# Radial return with two shear moduli

The radial-return update finds the plastic strain increment from one linear equation and scales the trial deviator by one factor. Both steps rest on elastic isotropy. I drop that assumption, keep the others, and evaluate the change for a model copper line cooled from 400 °C.

## Where isotropy enters

I take small strains, split into elastic, thermal and plastic parts, with tension positive. The elastic constants are fixed, and the total strain at the end of a step is prescribed. For a traceless tensor $\mathbf A$ I write $\|\mathbf A\|=\sqrt{\tfrac32\,\mathbf A:\mathbf A}$, so the von Mises stress of the stress deviator $\mathbf s$ is $q=\|\mathbf s\|$. Flow is rate independent and associated, $d\boldsymbol\varepsilon^{p}=\tfrac32\,dp\,\mathbf s/q$, where $p$ is the equivalent plastic strain. The yield stress is $Y>0$ at the start of the step and $Y+H\Delta p$ at its end, with constant $H\ge0$.

The trial deviator $\mathbf s^{\rm tr}$ is the one reached with the plastic strain frozen. I consider a step with $Q=\|\mathbf s^{\rm tr}\|>Y$. Backward Euler takes the flow direction at the end of the step, so with the stiffness tensor $\mathsf C$,

$$
\mathbf s=\mathbf s^{\rm tr}-\operatorname{dev}(\mathsf C:\Delta\boldsymbol\varepsilon^{p}),\qquad
\Delta\boldsymbol\varepsilon^{p}=\frac32\,\Delta p\,\frac{\mathbf s}{q},\qquad
q=Y+H\Delta p. \tag{1}
$$

Isotropy enters when I replace $\mathsf C:\Delta\boldsymbol\varepsilon^{p}$ by $2G\,\Delta\boldsymbol\varepsilon^{p}$, with one shear modulus $G$ for every traceless tensor. The stress removed by flow is then parallel to $\mathbf s$, and (1) becomes $(1+3G\Delta p/q)\,\mathbf s=\mathbf s^{\rm tr}$. Taking the norm gives $q+3G\Delta p=Q$, and therefore

$$
\Delta p_0=\frac{Q-Y}{3G+H},\qquad
\mathbf s=\left[1-\frac{3G\,(Q-Y)}{Q\,(3G+H)}\right]\mathbf s^{\rm tr}. \tag{2}
$$

The subscript 0 marks this radial result. The one replacement has supplied both the direction of the final stress and the linearity of the equation for $\Delta p$.

## The return for a cubic stiffness

I now let $\mathsf C$ have cubic symmetry and keep the von Mises surface and the hardening law. In the cube axes,

$$
\sigma_{xx}=C_{11}\varepsilon^{e}_{xx}+C_{12}(\varepsilon^{e}_{yy}+\varepsilon^{e}_{zz}),\qquad \sigma_{xy}=2C_{44}\,\varepsilon^{e}_{xy},
$$

and likewise for the other components. A hydrostatic strain gives a hydrostatic stress and a traceless strain gives a traceless stress, so the return leaves the mean stress unchanged.

For a traceless strain the first relation reduces to $\sigma_{xx}=(C_{11}-C_{12})\,\varepsilon^{e}_{xx}$. I therefore split each traceless tensor into its diagonal part $\mathbf A_1$, with two independent components, and its off-diagonal part $\mathbf A_2$, with three. The parts are orthogonal, $\|\mathbf A\|^2=\|\mathbf A_1\|^2+\|\mathbf A_2\|^2$, and

$$
\mathsf C:\mathbf A=2G_1\mathbf A_1+2G_2\mathbf A_2,\qquad G_1=\tfrac12(C_{11}-C_{12}),\qquad G_2=C_{44}.
$$

I require both moduli to be positive. Equation (1) now separates into $(1+3G_a\Delta p/q)\,\mathbf s_a=\mathbf s_a^{\rm tr}$ for $a=1,2$. With $k_a=3G_a+H$,

$$
\mathbf s_a=\frac{Y+H\Delta p}{Y+k_a\Delta p}\;\mathbf s_a^{\rm tr}. \tag{3}
$$

Each part keeps its own direction but has its own scale factor. I describe the trial deviator by an angle $\theta$ between $0$ and $\pi/2$, with $\|\mathbf s_1^{\rm tr}\|=Q\cos\theta$ and $\|\mathbf s_2^{\rm tr}\|=Q\sin\theta$, and define the weights $w_1=\cos^2\theta$ and $w_2=\sin^2\theta$. Inserting (3) into $\|\mathbf s\|=Y+H\Delta p$ gives

$$
F(\Delta p)\equiv\sum_{a=1}^{2}\frac{w_aQ^2}{(Y+k_a\Delta p)^2}=1. \tag{4}
$$

Since $F(0)=Q^2/Y^2>1$ and $F$ falls monotonically to zero, there is one positive root. The angle $\theta'$ of the returned deviator, defined in the same way, follows from (3):

$$
\tan\theta'=\frac{Y+k_1\Delta p}{Y+k_2\Delta p}\,\tan\theta. \tag{5}
$$

The return is thus radial if $G_1=G_2$, or if the trial deviator lies wholly in one of the two parts. In the latter case (2) holds with the modulus of that part. In every other case the deviator turns toward the part with the smaller modulus, because the stiffer part loses a larger fraction of its trial stress.

## The first correction

I hold the trial deviator fixed, choose a reference modulus $G$, and expand in $\delta_a=G_a-G$. Define

$$
D=Y+(3G+H)\Delta p,\qquad x_a=\frac{3\delta_a\Delta p}{D},
$$

so that $Y+k_a\Delta p=D(1+x_a)$. Angle brackets denote the average with weights $w_a$. Equation (4) reads $D=Q\,\langle(1+x)^{-2}\rangle^{1/2}$, and for small $x_a$,

$$
D=Q\left[1-\langle x\rangle+\tfrac32\langle x^2\rangle-\tfrac12\langle x\rangle^2+O(x^3)\right]. \tag{6}
$$

At zeroth order $D=Q$, which is (2). Subtracting that relation gives $D-Q=(3G+H)(\Delta p-\Delta p_0)$. At first order I may put $x_a=3\delta_a\Delta p_0/Q$ in (6), so $D-Q=-3\langle\delta\rangle\Delta p_0$. With the stress-weighted modulus $\bar G=w_1G_1+w_2G_2$,

$$
\Delta p=\Delta p_0\left[1-\eta+O(\delta^2)\right],\qquad \eta=\frac{3(\bar G-G)}{3G+H}. \tag{7}
$$

For the direction I take the logarithm of (5). The change in $\ln\tan\theta$ is $\ln(1+x_1)-\ln(1+x_2)$, or $x_1-x_2$ at first order. Using $d\ln\tan\theta=d\theta/(\sin\theta\cos\theta)$, I obtain, in radians,

$$
\theta'-\theta=-\frac{3(G_2-G_1)\,\Delta p_0}{Q}\,\sin\theta\cos\theta+O(\delta^2). \tag{8}
$$

Equations (7) and (8) are the first correction to the radial return. I can remove the correction to the increment by choosing $G=\bar G$. The turn contains the difference $G_2-G_1$, so no choice of a single modulus reproduces it.

With $G=\bar G$ the radial increment is $\Delta\bar p=(Q-Y)/(3\bar G+H)$ and $\langle x\rangle$ vanishes. The weighted variance of the moduli is $w_1w_2(G_2-G_1)^2$, so to leading order $\langle x^2\rangle=9w_1w_2(G_2-G_1)^2\Delta\bar p^{\,2}/Q^2$. Equation (6) then gives

$$
\Delta p=\Delta\bar p\left[1+\frac{27}{2}\,\frac{w_1w_2(G_2-G_1)^2}{(3\bar G+H)^2}\,\frac{Q-Y}{Q}+O(\delta^3)\right]. \tag{9}
$$

The sign of this remainder holds beyond the expansion. The function $(Y+k\Delta p)^{-2}$ is convex in $k$, so Jensen's inequality gives $F(\Delta\bar p)\ge Q^2/[Y+(3\bar G+H)\Delta\bar p]^2=1$. Because $F$ decreases, $\Delta p\ge\Delta\bar p$ for any pair of positive moduli.

For small steps I let $Q\to Y$ at fixed $\theta$. Then $\Delta p$ and the $x_a$ tend to zero whatever the contrast of the moduli, and (4) and (5) give

$$
\frac{\Delta p_0}{\Delta p}\to1+\eta,\qquad
\frac{\theta'-\theta}{\Delta p}\to-\frac{3(G_2-G_1)}{Y}\,\sin\theta\cos\theta. \tag{10}
$$

Refining the step therefore removes the relative correction in (9), but leaves both the relative error $\eta$ of the increment and a finite turn per unit plastic strain.

## A model copper line

I use the compiled room-temperature values for copper listed by Blaschke, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $G_1=$ 23.55 GPa and $G_2=$ 75.7 GPa, a ratio of 3.21. As the isotropic reference I take the Voigt average over the five deviatoric components, $G_V=(2G_1+3G_2)/5=$ 54.8 GPa. The expansion coefficient is $\alpha_{\rm Cu}=$ 16.5 ppm/K, a compiled value from Kaye and Laby Online (NPL). In the model all these constants are independent of temperature.

The line is a uniformly strained single crystal along the unit vector $\mathbf t$. It is free of stress at 400 °C and is cooled to 20 °C on a substrate with an assumed expansion coefficient $\alpha_s=$ 3 ppm/K. With the temperature drop $\Delta T$ counted positive, the tensile mismatch is $\varepsilon_0=(\alpha_{\rm Cu}-\alpha_s)\Delta T=$ 0.513 %.

I impose the whole mismatch along the line and an assumed fraction $c=$ 0.5 of it in both transverse directions, to represent the surrounding dielectric. I also assume $Y=$ 200 MPa and $H=$ 2 GPa. The stresses and plastic strains below belong to this model.

The total strain minus the thermal strain is $\varepsilon_0[c\,\mathbf I+(1-c)\,\mathbf t\otimes\mathbf t]$. Its deviator and equivalent strain are

$$
\mathbf e=(1-c)\,\varepsilon_0\left(\mathbf t\otimes\mathbf t-\tfrac13\mathbf I\right),\qquad
\bar e=\sqrt{\tfrac23\,\mathbf e:\mathbf e}=\tfrac23(1-c)\,\varepsilon_0,
$$

and $\bar e=$ 0.171 %. I first take the whole cooling as one implicit step.

For a line along $[100]$, $\mathbf e$ is diagonal and $Q=3G_1\bar e=$ 121 MPa. This is below $Y$, so that line stays elastic. Along $[111]$, $\mathbf e$ has no diagonal part and $Q=3G_2\bar e=$ 388 MPa. The return is then radial with modulus $G_2$, and $\Delta p=$ 8.22 × 10⁻⁴.

A line along $[110]$ loads both parts. Here $\mathbf t\otimes\mathbf t-\tfrac13\mathbf I$ has the diagonal $(\tfrac16,\tfrac16,-\tfrac13)$ and the $xy$ component $\tfrac12$, so the two parts carry $\tfrac14$ and $\tfrac34$ of $\mathbf e:\mathbf e$. From $\mathbf s_a^{\rm tr}=2G_a\mathbf e_a$,

$$
Q\cos\theta=\tfrac32\,G_1\bar e,\qquad Q\sin\theta=\tfrac{3\sqrt3}{2}\,G_2\bar e.
$$

This gives $Q=$ 342 MPa, $\theta=$ 79.8°, $w_2=$ 0.969 and $\bar G=$ 74.1 GPa. The trial stress lies mostly in the stiff part, which puts $\bar G$ above $G_V$ and makes $\eta=$ 0.346 for $G=G_V$.

To express the turn as a stress, I use the difference $\Sigma$ between the normal stresses along the two transverse directions, $[001]$ minus $[1\bar10]$. The returned deviator has the diagonal $q\cos\theta'\,(\tfrac13,\tfrac13,-\tfrac23)$ and the component $s_{xy}=q\sin\theta'/\sqrt3$. The normal component along $[1\bar10]$ is $s_{xx}-s_{xy}$, so

$$
\Sigma=s_{zz}-(s_{xx}-s_{xy})=q\left(\frac{\sin\theta'}{\sqrt3}-\cos\theta'\right). \tag{11}
$$

## Size of the correction

Every row of the table starts from the same cubic trial stress of the $[110]$ line. Errors are measured from the root of (4), and $\Sigma$ uses each row's own $\theta'$ and $q=Y+H\Delta p$.

| Update | $10^4\,\Delta p$ | Error in $\Delta p$ (%) | $\theta'$ (degrees) | $\Sigma$ (MPa) |
|---|---|---|---|---|
| Radial, (2) with $G_V$ | 8.51 | 32.7 | 79.8 | 79.0 |
| (7) and (8) with $G_V$ | 5.56 | -13.3 | 75.9 | 63.8 |
| Radial, (2) with $\bar G$ | 6.32 | -1.4 | 79.8 | 78.8 |
| (9) and (8) with $\bar G$ | 6.38 | -0.5 | 76.9 | 67.7 |
| Root of (4), with (5) | 6.41 | 0 | 75.8 | 63.4 |

The radial update with $G_V$ overestimates the increment by about a third. The first correction has the right sign but overshoots: $\Delta\bar p=\Delta p_0/(1+\eta)$, and (7) replaces $1/(1+\eta)$ by its tangent $1-\eta$. Using $\bar G$ keeps that factor whole and leaves an increment 1.4 % too low, on the side required by Jensen's inequality.

The increment $\Delta p$ from each of the five updates is plotted against the trial angle $\theta$, with the copper moduli and with $Q=$ 342 MPa, $Y=$ 200 MPa and $H=$ 2 GPa held fixed. The radial update with $G_V$ does not depend on $\theta$, so it is too low when the trial stress lies mostly in the soft part and too high when it lies almost wholly in the stiff part. With $\bar G$ it is exact at both ends and close for the $[110]$ line, but it falls visibly short at intermediate angles, where (9) recovers much of the difference.

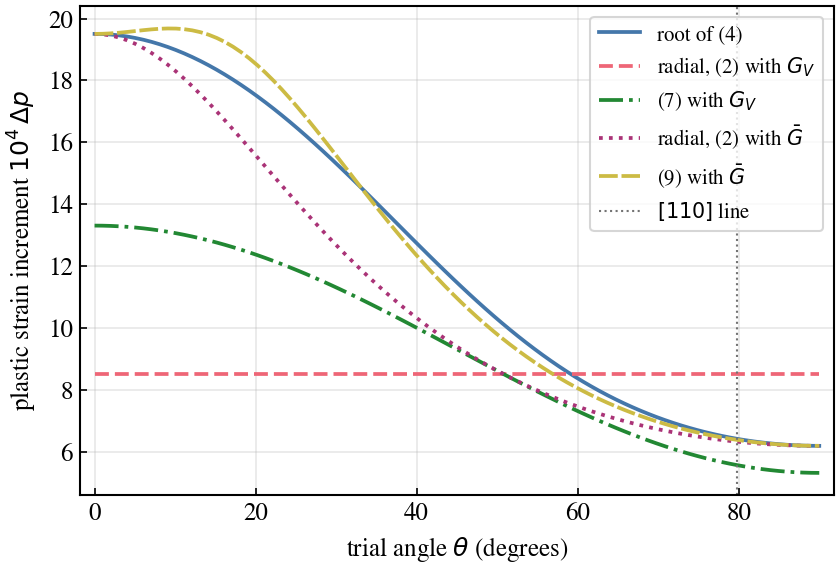

The deviator turns by 4.0°. Equation (8) with $\bar G$ gives 2.9°, at an expansion parameter $x_1\approx$ −0.28. The closer angle in the second row comes from the overestimated $\Delta p_0$, which offsets the shortfall of the truncated formula. Omitting the turn leaves $\Sigma$ too large by 24 % even with $\bar G$. The von Mises stress is insensitive to these errors, since its own error is $H$ times that of $\Delta p$: the first row misses $q=$ 201.3 MPa by 0.42 MPa.

To test the dependence on step size, I note that the line reaches yield at the fraction $Y/Q$ of the cooling, and I divide the rest into two equal steps. The second starts from the returned stress and hardened yield stress of the first. Applying (3) and (4) twice gives a total plastic strain of 6.40 × 10⁻⁴ and a final angle of 75.6°. Both differ from the single-step values by less than a tenth of the corresponding errors in the first row.

Finally I assume isotropy in the trial stress as well. Then $Q=3G_V\bar e=$ 281 MPa and $\theta'=\theta=\pi/3$, so (2) gives $\Delta p_0=$ 4.88 × 10⁻⁴ and (11) gives $\Sigma=0$. Relative to the cubic solution for this $[110]$ line, a wholly isotropic calculation underestimates the plastic strain by 24 % and misses a transverse stress difference of 63 MPa. A cubic trial stress followed by a radial return with $G_V$ errs the other way, overestimating the plastic strain by 33 % and the stress difference by 16 MPa.